# Population control bias in diffusion Monte Carlo and its correction by reweighting

A diffusion Monte Carlo (DMC) run with a fixed number of walkers keeps dividing out the growth or decay of the total weight. The factor divided out depends on the same walker positions as the energy estimate, and this correlation biases the energy. We derive the bias, the reweighted estimator that removes it, and the residue that remains when a finite number of factors is restored.

## 1. Premises and notation

We use Hartree atomic units, so imaginary time is measured in inverse hartree. The electron coordinates are collected in $R$, and $H=-\tfrac12\nabla^2+V(R)$. A real trial function $\Psi_T$ is restricted to one connected nodal pocket, on which it is positive and normalised. Integrals over $R$ run over this pocket, and wave functions vanish on its boundary. The lowest eigenvalue $E_0$ of $H$, with positive eigenfunction $\Phi_0$, is the fixed-node energy. "Bias" means the deviation from this $E_0$.

Define the local energy and an inner product by

$$E_L=\frac{H\Psi_T}{\Psi_T},\qquad (f,g)=\int\Psi_T^2\,f\,g\,dR,\qquad \|f\|^2=(f,f).$$

The variational energy is $E_V=(1,E_L)$. The fluctuation of the local energy is $u=E_L-E_V$, and its variance is $\sigma^2=(u,u)$, taken to be nonzero.

Between branching events a walker obeys $dR=\nabla\ln\Psi_T\,dt+dB$, where $B$ is Brownian motion with unit variance per coordinate and unit time. The generator of this motion, the operator that gives the rate of change of an expectation value, is

$$A=\tfrac12\nabla^2+\nabla\ln\Psi_T\cdot\nabla .$$

Integration by parts gives $(f,Ag)=-\tfrac12\int\Psi_T^2\,\nabla f\cdot\nabla g\,dR$. Hence $A$ is symmetric and non-positive, $A1=0$, and $\Psi_T^2$ is the stationary density of a walker that does not branch. Applying the product rule to $\nabla^2(\Psi_T f)$ gives

$$\tilde Hf\equiv\Psi_T^{-1}H(\Psi_Tf)=-Af+E_Lf. \tag{1}$$

Thus $\tilde H$ has the spectrum of $H$, is self-adjoint in our inner product, and satisfies $\tilde H1=E_L$. Its ground state is the positive function $h=\Phi_0/\Psi_T$, which we normalise by $(1,h)=1$.

The derivation rests on four premises. A fifth enters in Section 5.

- **P1.** Motion and branching take place in continuous time, and walkers do not cross the nodes. The step $\tau$ is the interval between recorded values, so the propagator has no time-step error.
- **P2.** $E_L$ is bounded. If a cut-off is used to bound it, $V$ is understood to change by the same amount as $E_L$, and $E_0$ refers to the changed potential.
- **P3.** The spectrum of $\tilde H$ has a gap $\Delta>0$ above $E_0$, and that of $-A$ has a gap $\gamma_1>0$ above zero.
- **P4.** The population process defined below is stationary and ergodic, with averages written $\langle\cdots\rangle$. Its one-walker density $p$ gives a function $q=p/\Psi_T^2$ of finite norm. The functions used are regular enough for Dynkin's formula, which equates the time derivative of an expectation to the expectation of the generator applied to the function.

## 2. The controlled population

The state of a population of $N_w$ walkers is $X=(R_1,\dots,R_{N_w})$. For a function $f$ of one walker's position, define the population mean

$$m_f(X)=\frac1{N_w}\sum_{i=1}^{N_w}f(R_i),\qquad e=m_{E_L}. \tag{2}$$

The quantity $e$ is the instantaneous mixed estimate of the energy. We write $e(t)$ for its value at time $t$, and $e_n=e(n\tau)$ for the recorded values. We also abbreviate $\varepsilon_i=E_L(R_i)$ and $f_i=f(R_i)$.

Without control, walker $i$ would carry a weight obeying $dw_i/dt=-(\varepsilon_i-E_T)w_i$, where $E_T$ is a constant reference energy. Starting from equal weights, the total weight would change at the relative rate $-(e-E_T)$. We instead keep $N_w$ walkers of equal weight by the following rule.

> The walkers drift and diffuse independently. In addition, for each ordered pair $(i,j)$, walker $j$ is replaced by a copy of walker $i$ at the rate $(\varepsilon_j-\varepsilon_i)_+/N_w$, where $x_+=\max(x,0)$.

Let $G$ be the generator of this process. One replacement changes $m_f$ by $(f_i-f_j)/N_w$. Multiplying each change by its rate and adding the diffusion gives

$$Gm_f=m_{Af}+\frac1{N_w^2}\sum_{i,j}(\varepsilon_j-\varepsilon_i)_+\,(f_i-f_j).$$

Average the double sum with its copy in which $i$ and $j$ are exchanged. Because $x_+-(-x)_+=x$, the second term becomes

$$-\frac1{2N_w^2}\sum_{i,j}(\varepsilon_i-\varepsilon_j)(f_i-f_j)=-m_{E_Lf}+e\,m_f ,$$

where the right side follows by multiplying out the brackets. With (1) we obtain

$$Gm_f=-m_{\tilde Hf}+e\,m_f. \tag{3}$$

The right side can be split as $-m_{(\tilde H-E_T)f}+(e-E_T)\,m_f$. The first part is the imaginary-time projection that DMC is meant to perform. The second part is the control: it rescales all walkers at the rate $e-E_T$, and for $f=1$ it cancels the first part. The control term is a product of two population means, so its average contains their covariance.

## 3. The bias as a covariance

By ergodicity, the plain time average of $e_n$ converges to $\langle e\rangle$. The uncorrected bias is therefore $b=\langle e\rangle-E_0$.

Put $f=h$ in (3). Since $\tilde Hh=E_0h$, we have $Gm_h=(e-E_0)\,m_h$. In the stationary state $\langle m_h\rangle$ does not change with time, so $\langle Gm_h\rangle=0$ and

$$0=\langle(e-E_0)\,m_h\rangle=b\,\langle m_h\rangle+\operatorname{cov}(e,m_h).$$

The function $h$ is positive, so we may divide by $\langle m_h\rangle$:

$$b=-\frac{\operatorname{cov}(e,m_h)}{\langle m_h\rangle}. \tag{4}$$

This holds for every $N_w$. It is a property of the stationary state, so lengthening the run does not reduce it. For $N_w=1$ no replacement takes place, the walker samples $\Psi_T^2$, and $b=E_V-E_0$.

## 4. Undoing the control factors

According to Section 2, the factor that the control removes from the total weight during step $n$ is

$$g_n=\exp\Big[-\int_{(n-1)\tau}^{n\tau}\big(e(t)-E_T\big)\,dt\Big].$$

Keep the last $T_p$ of these factors, where $T_p$ is an integer, and define the weight and the reweighted estimator of a run by

$$W_n=\prod_{k=0}^{T_p-1}g_{n-k},\qquad \hat E=\frac{\sum_nW_n\,e_n}{\sum_nW_n}. \tag{5}$$

The window has the duration $T=T_p\tau$. The reference energy multiplies each $W_n$ by the same constant $\exp(E_TT)$, which cancels in $\hat E$, so we set $E_T=0$. By stationarity we may place the window on the interval from $0$ to $T$. The ergodic theorem, applied to the numerator and denominator of (5), shows that for a long run at fixed $T$ the estimator converges to

$$\mathcal E(T)=\frac{\langle W(T)\,e(T)\rangle}{\langle W(T)\rangle},\qquad W(s)=\exp\Big[-\int_0^se(t)\,dt\Big]. \tag{6}$$

**The weight restores the linear projection.** Fix a function $f$ and let $f_s=\exp[-(T-s)\tilde H]f$ for $0\le s\le T$, so that $\partial_sf_s=\tilde Hf_s$. The average $\langle W(s)\,m_{f_s}(X_s)\rangle$ changes with $s$ in three ways. The weight obeys $dW/ds=-eW$. The function $f_s$ changes explicitly. The population moves with the generator $G$, and by the Markov property this motion does not depend on the past from which $W(s)$ is built. Adding the three contributions gives

$$\frac{d}{ds}\langle W\,m_{f_s}\rangle=\big\langle W\,\big(-e\,m_{f_s}+m_{\tilde Hf_s}+Gm_{f_s}\big)\big\rangle=0,$$

where the bracket vanishes by (3). The average is therefore the same at $s=T$ and at $s=0$. At $s=0$ the weight is 1 and each walker has the density $p=q\Psi_T^2$, so

$$\langle W(T)\,m_f(X_T)\rangle=\big(q,\exp(-T\tilde H)f\big). \tag{7}$$

The control term has dropped out. The population size enters the right side through the starting function $q$ and nowhere else.

**The ratio converges to the ground-state energy.** Take $f=1$ in (7) for the denominator of (6), and $f=E_L=\tilde H1$ for the numerator:

$$Z(T)\equiv\langle W(T)\rangle=\big(q,\exp(-T\tilde H)\,1\big),\qquad \mathcal E(T)=-\frac{d\ln Z}{dT}. \tag{8}$$

Subtract $E_0$ and multiply numerator and denominator by $\exp(E_0T)$. The residue $r(T)=\mathcal E(T)-E_0$ becomes

$$r(T)=\frac{\big(q,\exp[-T(\tilde H-E_0)]\,(E_L-E_0)\big)}{\big(q,\exp[-T(\tilde H-E_0)]\,1\big)}.$$

The function $E_L-E_0=(\tilde H-E_0)1$ is orthogonal to $h$, because $\tilde H$ is self-adjoint and $(\tilde H-E_0)h=0$. By the gap premise P3 and the Cauchy–Schwarz inequality, the modulus of the numerator is at most $\|q\|\,\|E_L-E_0\|\exp(-\Delta T)$. In the denominator the exponential tends to the projector on $h$, so the limit is $(q,h)/(h,h)$. This is positive, since $h$ is positive and $p$ is a probability density. Hence

$$E_0=\lim_{T\to\infty}\frac{\langle W e\rangle}{\langle W\rangle},\qquad r(T)=O\big(\exp(-\Delta T)\big). \tag{9}$$

Under P1–P4 this holds for every population size. The limits are ordered: the run length goes to infinity first, and the window afterwards. With no factors kept, $r(0)=b$.

## 5. The bias to leading order

To define "leading order", hold $\Psi_T$ fixed and scale the fluctuation of the local energy:

$$E_L=E_V+\lambda u,\qquad \lambda\ge0.$$

This amounts to changing the potential to $V+(\lambda-1)u$, and $\lambda=1$ is the problem of interest. The operator $A$ does not depend on $\lambda$, while the replacement rates are proportional to it. At $\lambda=0$ the walkers are therefore independent, each with the density $\Psi_T^2$.

- **P5.** At fixed $N_w$ and $T$, the stationary averages and correlation functions can be expanded in powers of $\lambda$ about this independent population.

The sign $\simeq$ will mean equality through order $\lambda^2$, with $\lambda$ then set to 1.

### What a window removes

Write $\delta e=e-\langle e\rangle$, which is of order $\lambda$, and define

$$C(t)=\langle\delta e(s)\,\delta e(s-t)\rangle,\qquad Y=\int_0^T\delta e(t)\,dt .$$

By stationarity $C$ does not depend on $s$, and $\langle Y\rangle=0$. The weight is $W=\exp(-\langle e\rangle T)\exp(-Y)$, and its constant factor cancels in (6). Expanding $\exp(-Y)$ gives

$$\mathcal E(T)-\langle e\rangle=\frac{\langle\delta e(T)\exp(-Y)\rangle}{\langle\exp(-Y)\rangle}=-\langle\delta e(T)\,Y\rangle+O(\lambda^3).$$

Inserting the integral for $Y$, we find

$$b-r(T)\simeq\int_0^TC(t)\,dt. \tag{10}$$

Since $C$ already contains the factor $\lambda^2$, its leading term can be evaluated with independent walkers. In the double sum over walkers, the terms belonging to different walkers then vanish. Each of the $N_w$ remaining terms is a one-walker autocovariance divided by $N_w^2$, so

$$C(t)\simeq\frac{c(t)}{N_w},\qquad c(t)=\big(u,\exp(tA)\,u\big). \tag{11}$$

Here $c(0)=\sigma^2$. We define the correlation time by the one-sided integral

$$T_c=\frac1{\sigma^2}\int_0^\infty c(t)\,dt, \tag{12}$$

which converges because $u$ is orthogonal to the constant function and $-A$ has a gap.

### The whole bias

Equation (10) was obtained at fixed $T$. To find $b$ without exchanging the expansion with the limit $T\to\infty$, we use (4). By P2 and P3, perturbation theory applies to the ground state of $\tilde H=-A+E_V+\lambda u$. Write

$$h=1+\lambda h_1+\lambda^2h_2+\dots,\qquad E_0=E_V+\lambda E^{(1)}+\lambda^2E^{(2)}+\dots,$$

where the normalisation of $h$ requires $(1,h_1)=(1,h_2)=0$.

At first order the eigenvalue equation reads $-Ah_1+u=E^{(1)}$. Its inner product with 1 gives $E^{(1)}=0$. The remaining equation $Ah_1=u$ is solved by

$$h_1=-\int_0^\infty\exp(tA)\,u\,dt,$$

because applying $A$ turns the integrand into a time derivative, and $\exp(tA)u$ decays to zero. It follows from (12) that $(u,h_1)=-\sigma^2T_c$.

At second order the equation reads $-Ah_2+uh_1=E^{(2)}$. Its inner product with 1 gives $E^{(2)}=(u,h_1)$, so

$$E_V-E_0\simeq\sigma^2T_c. \tag{13}$$

In (4), the denominator is $1+O(\lambda)$. The covariance is $\lambda^2\operatorname{cov}(m_u,m_{h_1})+O(\lambda^3)$, and for independent walkers $\operatorname{cov}(m_u,m_{h_1})=(u,h_1)/N_w$. With (11) and (13), this gives

$$b\simeq b_2\equiv\frac{\sigma^2T_c}{N_w}\simeq\int_0^\infty C(t)\,dt\simeq\frac{E_V-E_0}{N_w}. \tag{14}$$

The last form reproduces the value found for $N_w=1$ in Section 3.

To fix the sign, apply the spectral theorem to $-A$:

$$c(t)=\sigma^2\int\exp(-\gamma t)\,d\mu(\gamma),\qquad T_c=\int\frac{d\mu(\gamma)}{\gamma}. \tag{15}$$

Here $\mu$ is a probability measure on the relaxation rates $\gamma\ge\gamma_1$. Thus $c(t)$ is positive and decreasing, and $T_c>0$. At leading order the uncorrected energy lies **above** $E_0$.

### The bias from the recorded energies

The recorded series supplies $C(k\tau)=\operatorname{cov}(e_n,e_{n-k})$. For a decreasing, integrable function the trapezoidal sum converges to the integral as $\tau\to0$. In that limit (14) becomes

$$b\simeq\tau\Big[\tfrac12\operatorname{var}(e_n)+\sum_{k=1}^\infty\operatorname{cov}(e_n,e_{n-k})\Big]. \tag{16}$$

The sum runs over past lags, and the zero lag has half weight. For $c(t)=\sigma^2\exp(-t/T_c)$ the sum is geometric, and the right side equals

$$\frac{\sigma^2}{N_w}\,\frac\tau2\coth\frac{\tau}{2T_c}=b_2\Big(1+\frac{\tau^2}{12T_c^2}+\dots\Big).$$

Giving the zero lag full weight would add $\tau\sigma^2/(2N_w)$, an error of first order in $\tau$.

## 6. The residue of a finite window

Subtracting (10) from (14) leaves the tail of the covariance integral. With (11) and (15),

$$r(T)\simeq r_2(T)\equiv\frac1{N_w}\int_T^\infty c(t)\,dt=b_2\int\exp(-\gamma T)\,d\nu(\gamma),\qquad d\nu=\frac{d\mu}{\gamma T_c}. \tag{17}$$

By (15), $\nu$ is again a probability measure, and its mean rate is $\int\gamma\,d\nu=1/T_c$. If the local energy relaxes with a single rate, that rate is $1/T_c$, and

$$r_2=\frac{\sigma^2T_c}{N_w}\exp\Big(-\frac{T_p\tau}{T_c}\Big). \tag{18}$$

For a general spectrum, $\exp(-\gamma T)$ is a convex function of $\gamma$, so Jensen's inequality bounds the integral in (17) from below. The condition $\gamma\ge\gamma_1$ bounds it from above:

$$\exp(-T/T_c)\le\frac{r_2(T)}{b_2}\le\exp(-\gamma_1T). \tag{19}$$

For $T>0$ the convexity is strict, so the lower bound is attained if and only if there is a single rate. With several rates, (18) underestimates the residue. To bring $r_2$ down to a tolerance $\eta<b_2$, a window $T\ge T_c\ln(b_2/\eta)$ is necessary, and a window $T\ge\gamma_1^{-1}\ln(b_2/\eta)$ is sufficient.

## 7. The spread of the weights

Lengthening the window makes the weights more unequal. For a constant $a$, expansion gives $\ln\langle\exp(-aY)\rangle\simeq\tfrac12a^2\langle Y^2\rangle$. Using this with $a=2$ and $a=1$,

$$\ln\frac{\langle W^2\rangle}{\langle W\rangle^2}\simeq2\langle Y^2\rangle-\langle Y^2\rangle=2\int_0^T(T-t)\,C(t)\,dt. \tag{20}$$

The last step writes $\langle Y^2\rangle$ as a double integral of $C$ over the window and integrates at fixed time difference. Since $c(t)$ is positive, the leading term of (20) increases with $T$ and is at most $2b_2T$. For a single rate the integral gives

$$\ln\frac{\langle W^2\rangle}{\langle W\rangle^2}\simeq2b_2\Big[T-T_c\big(1-\exp(-T/T_c)\big)\Big]. \tag{21}$$

At this order, a window with $\gamma_1T\gg1$ and $2b_2T\ll1$ therefore has both a residue much smaller than the bias and nearly equal weights. Such a window exists when $2b_2\ll\gamma_1$, a condition that can be met by increasing $N_w$.

## 8. Illustration: a model of an all-electron carbon run

Consider a free carbon atom, such as one in a process plasma, with all six electrons treated explicitly:

$$H=\sum_{a=1}^6\Big(-\tfrac12\nabla_a^2-\frac6{r_a}\Big)+\sum_{a<a'}\frac1{r_{aa'}}.$$

Here $r_a$ is an electron–nucleus distance and $r_{aa'}$ an electron–electron distance. By (14) and (17), the atom and its trial function enter the leading-order results through $c(t)$. We model this function by a single exponential, with an assumed standard deviation $\sigma$ = 0.5 hartree and an assumed correlation time $T_c$ = 0.1 hartree⁻¹. All numbers below belong to this model and are not computed properties of carbon. The run has $N_w$ = 10 walkers and records the energy at intervals $\tau$ = 0.005 hartree⁻¹.

**The walker.** To solve the model to all orders in $\lambda$, we let a walker have two equally weighted states with local energies $E_V\pm\sigma$. It switches between them at the rate $\kappa=1/(2T_c)$ in each direction. Then $Au=-u/T_c$, so $c(t)=\sigma^2\exp(-t/T_c)$ as required. Sections 2–7 carry over, because $A$ is again a self-adjoint Markov generator with a gap. Equation (1) becomes

$$\tilde H=E_V+\begin{pmatrix}\kappa+\sigma&-\kappa\\-\kappa&\kappa-\sigma\end{pmatrix},$$

whose eigenvalues give

$$E_0=E_V+\kappa-\sqrt{\kappa^2+\sigma^2},\qquad \Delta=2\sqrt{\kappa^2+\sigma^2}.$$

Thus $E_V-E_0$ = 0.02494 hartree, compared with 0.02500 hartree from (13), and $\Delta$ = 10.05 hartree. The value of $E_V$ drops out of all these differences.

**The population.** If $l$ walkers are in the upper state, then $e=E_V+\sigma(2l/N_w-1)$. Switching raises $l$ by one at the rate $\kappa(N_w-l)$. Switching and replacement together lower it by one at the rate $\kappa l+2\sigma l(N_w-l)/N_w$. These rates define the matrix $G$. In the stationary state the probability fluxes between neighbouring values of $l$ balance, which gives the probabilities

$$\pi_l\propto\binom{N_w}{l}\prod_{j=1}^{l}\Big[1+\frac{4\sigma T_c\,(N_w-j)}{N_w}\Big]^{-1}.$$

Averaging $e$ with $\pi_l$ gives the full bias $b$ = 0.00259 hartree, or 70.5 meV. The leading-order value (14) is $b_2$ = 0.00250 hartree, which is lower by 3.4 percent. The sum (16), evaluated with the covariances $C(k\tau)=\sum_l\pi_l\,\delta e_l\,[\exp(k\tau G)\,\delta e]_l$ of this population, gives 0.00259 hartree.

**The correction.** With two eigenvalues and $Z(0)=1$, equation (8) has the form $Z=\exp(-E_0T)\,[1-w+w\exp(-\Delta T)]$ with a constant $w$. The condition $r(0)=b$ fixes $w=b/\Delta$, so

$$r(T)=\frac{b\,\Delta\exp(-\Delta T)}{\Delta-b+b\exp(-\Delta T)}. \tag{22}$$

The table compares this full residue with the leading-order form and lists the spread of the weights.

| $T_p$ | $T/T_c$ | $r$ from (22), hartree | $r_2$ from (18), hartree | $\langle W^2\rangle/\langle W\rangle^2$ from (21) |
|---|---|---|---|---|
| 0 | 0 | 0.00259 | 0.00250 | 1 |
| 20 | 1 | 9.48 × 10⁻⁴ | 9.20 × 10⁻⁴ | 1.00018 |
| 40 | 2 | 3.47 × 10⁻⁴ | 3.38 × 10⁻⁴ | 1.00057 |
| 80 | 4 | 4.65 × 10⁻⁵ | 4.58 × 10⁻⁵ | 1.00151 |

For a tolerance $\eta$ = 0.00001 hartree, equation (18) calls for $T_p$ = 111 factors. The full residue (22) is then 9.79 × 10⁻⁶ hartree, which is within the tolerance, and (21) gives $\langle W^2\rangle/\langle W\rangle^2$ = 1.0023. Without reweighting, (14) requires $\sigma^2T_c/\eta$ = 2500 walkers to reach the tolerance that the reweighted model run reaches with 10.

The residue $r$ is plotted on a logarithmic scale against the number $T_p$ of restored factors, for $N_w$ = 10 walkers with $\sigma$ = 0.5 hartree, $T_c$ = 0.1 hartree⁻¹ and $\tau$ = 0.005 hartree⁻¹. The full result (22) falls almost exponentially from the uncorrected bias $b$ and is below the tolerance $\eta$ at $T_p$ = 111. The leading-order form (18) nearly coincides with it over the whole range, because $b_2$ is close to $b$ and the rate $1/T_c$ is close to the gap $\Delta$.

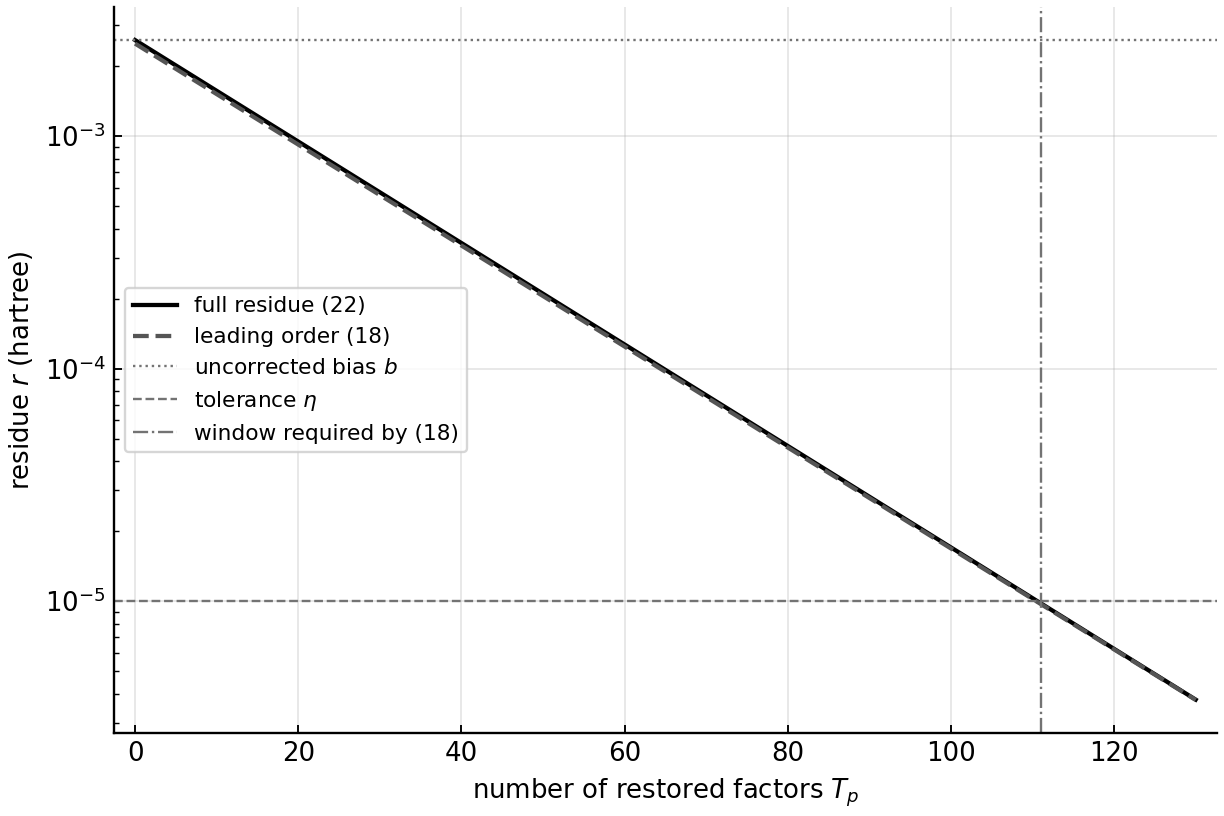

